# Optimum underlap with a graded extension resistance

## Statement

Let $x$ be the underlap, the distance from each gate edge to the heavily doped source or drain. Define the delay as $\tau=RC$, with

$$R=R_0+rx,\qquad C=C_0+\frac{c}{x}.$$

The positive constants $R_0$ (channel and contacts) and $C_0$ (gate and load) do not depend on $x$. The term $rx$ is the resistance of the two extensions, and $c/x$ is the parallel-plate capacitance across the two gaps. The delay is least at $x_0$, where it equals $\tau_0$:

$$x_0=\sqrt{\frac{R_0c}{rC_0}},\qquad \tau_0=\left(\sqrt{R_0C_0}+\sqrt{rc}\right)^2 .$$

The assumption examined here is that **the extension has a uniform resistance per unit length**. Suppose instead that its hole density falls as $e^{-s/\lambda}$ with the distance $s$ from the source or drain edge, and let $r$ denote the value at that edge. Define

$$k=\sqrt{\frac{rc}{R_0C_0}},\qquad \varepsilon=\frac{x_0}{\lambda}.$$

For $\varepsilon\to0$ at fixed $k$, the optimum underlap and the least delay become

$$x_*=x_0\left[1-\frac{2+k}{4}\,\varepsilon+O(\varepsilon^2)\right],\tag{1}$$

$$\tau_*=\tau_0\left[1+\frac{k}{2(1+k)}\,\varepsilon+O(\varepsilon^2)\right].\tag{2}$$

For every $\varepsilon>0$ there is a single minimum, with $x_*<x_0$ and $\tau_*>\tau_0$. Keeping the underlap at $x_0$ in the graded device costs a further delay of second order:

$$\frac{\tau(x_0)-\tau_*}{\tau_0}=\frac{k(2+k)^2}{16(1+k)^2}\,\varepsilon^2+O(\varepsilon^3).\tag{3}$$

## Where the assumption enters

Take a fin of width $W$ and height $h$ with ohmic conduction and a constant hole mobility $\mu$. The hole density $p(s)$ is set by the doping and is independent of the gate voltage and of $x$. With $q$ the elementary charge, the slices of the two extensions add in series:

$$R=R_0+2\int_0^x\frac{ds}{q\mu Wh\,p(s)}.$$

Uniformity enters in setting $p(s)=p_0$, which turns the last term into $rx$ with $r=2/(q\mu Whp_0)$. Then

$$\tau=R_0C_0+rc+rC_0x+\frac{R_0c}{x}.$$

The last two terms have a fixed product, so their sum is least when they are equal. This gives $x_0$ and $\tau_0$.

With $p(s)=p_0e^{-s/\lambda}$ the integral gives instead

$$R=R_0+r\lambda\left(e^{x/\lambda}-1\right).$$

The capacitance is taken to keep its form.

## Proof of the corrections

Put $u=x/x_0$. Since $rx_0/R_0=c/(C_0x_0)=k$, the scaled delay $F=\tau/(R_0C_0)$ is

$$F(u)=\bigl[1+kg(u)\bigr]\left(1+\frac{k}{u}\right),\qquad g(u)=\frac{e^{\varepsilon u}-1}{\varepsilon}.$$

Its derivative is $F'=kG/u^2$, where

$$G(u)=u(u+k)e^{\varepsilon u}-1-kg(u).\tag{4}$$

**Direction of the changes.** We have $G(0)=-1$ and

$$G'(u)=ue^{\varepsilon u}\bigl[2+\varepsilon(u+k)\bigr]>2u .$$

Thus $G$ increases and $G(1)>0$. It has a single zero $u_*<1$, which is the minimum of $F$. Because $g(u)>u$, the graded delay exceeds the uniform one at each underlap, so $\tau_*>\tau_0$.

**Shift of the optimum.** Expanding (4) gives

$$G=u^2-1+\varepsilon\left(u^3+\tfrac12ku^2\right)+O(\varepsilon^2).$$

With $u_*=1+\delta$, the condition $G=0$ reads $2\delta+\varepsilon(1+k/2)=0$ to first order, which is (1).

**Change of the least delay.** Expanding $F$ gives

$$F=(1+ku)\left(1+\frac{k}{u}\right)+\tfrac12\varepsilon k\,u(u+k)+O(\varepsilon^2).$$

The first term is stationary at $u=1$, so the shift $\delta$ changes it at second order. Hence $F(u_*)=(1+k)^2+\tfrac12\varepsilon k(1+k)+O(\varepsilon^2)$. Dividing by $\tau_0/(R_0C_0)=(1+k)^2$ gives (2).

**Cost of keeping $x_0$.** At the minimum $F'=0$ and $F''=kG'/u_*^2=2k+O(\varepsilon)$. Therefore $F(1)-F(u_*)=k\delta^2+O(\varepsilon^3)$, and the same division gives (3).

## Size in a model SiGe p-channel fin

All parameters in the following table are assumed, and the results belong to this model.

| Assumed parameter | Value |
|---|---|
| Fin width $W$ | 6 nm |
| Fin height $h$ | 50 nm |
| Edge hole density $p_0$ | 3 × 10¹⁹ cm⁻³ |
| Hole mobility $\mu$ | 40 cm²/(V s) |
| Decay length $\lambda$ | 20 nm |
| Relative permittivity $\kappa$ of the gap | 5 |
| Facing area $A$ of each gap | 1500 nm² |
| $R_0$ | 4000 Ω |
| $C_0$ | 5 × 10⁻¹⁷ F |

These give $r$ = 347 Ω/nm and, with $\epsilon_{\rm vac}$ the vacuum permittivity, $c=2\kappa\epsilon_{\rm vac}A$ = 1.33 × 10⁻¹⁶ F·nm. The uniform model has $x_0$ = 5.54 nm, $\tau_0$ = 0.438 ps and $k$ = 0.480. At this optimum the extensions carry a fraction $k/(1+k)$ of the total resistance, or 32.4 %.

The next table compares (1) and (2) with the numerical zero of (4), for the decay length above and two other assumed values. Changes are percentages of $x_0$ and $\tau_0$.

| $\lambda$ (nm) | $\varepsilon$ | Underlap decrease, (1) | Underlap decrease, numerical | Delay increase, (2) | Delay increase, numerical |
|---|---|---|---|---|---|
| 40 | 0.138 | 8.58 | 7.65 | 2.24 | 2.19 |
| 20 | 0.277 | 17.2 | 13.8 | 4.49 | 4.29 |
| 10 | 0.554 | 34.3 | 23.4 | 8.97 | 8.27 |

In each row the first-order formulas overstate both changes, and the relative change of the underlap exceeds that of the delay. For $\lambda$ = 20 nm the numerical optimum is $x_*$ = 4.77 nm, with $\tau_*$ = 0.457 ps. Keeping $x_0$ adds 0.64 % of $\tau_0$, against 0.65 % from (3). Most of the delay added by the grading therefore remains after the underlap is reoptimised.

Why does reoptimising the underlap recover so little of the delay? The plot shows $\tau$ against $x$ for the uniform extension and for $\lambda$ = 40, 20 and 10 nm, with $R_0$, $C_0$, $r$ and $c$ fixed at the values above. As $\lambda$ falls, the minimum moves below $x_0$ and rises above $\tau_0$, but it is shallow, so moving from $x_0$ to $x_*$ gains much less than the grading has added.

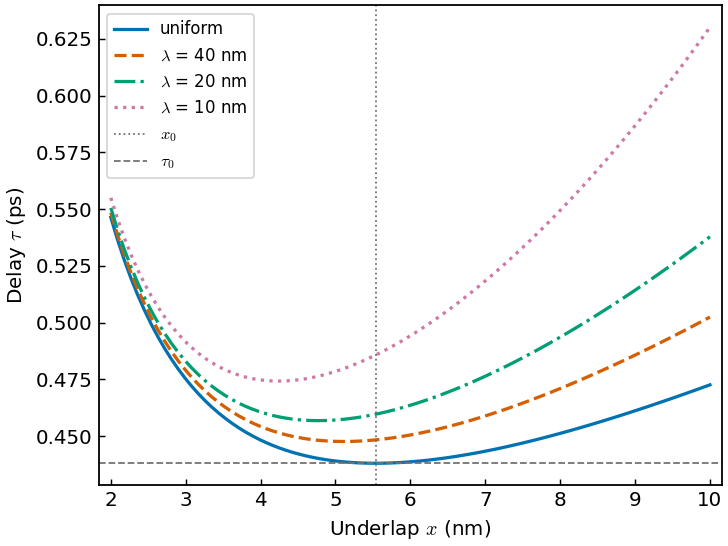

The role of a high extension resistance follows from $k\varepsilon=c/(C_0\lambda)$, which does not contain $r$. To first order,

$$\frac{x_0-x_*}{x_0}=\frac{x_0}{2\lambda}+\frac{c}{4C_0\lambda},\qquad \frac{\tau_*-\tau_0}{\tau_0}=\frac{c}{2C_0\lambda(1+k)}.$$

Raising $r$ with $R_0$, $C_0$, $c$ and $\lambda$ fixed lowers $x_0$ and raises $k$, so both relative corrections shrink. The first-order relative shift of the underlap nevertheless stays above $c/(4C_0\lambda)$, which is 3.32 % for $\lambda$ = 20 nm.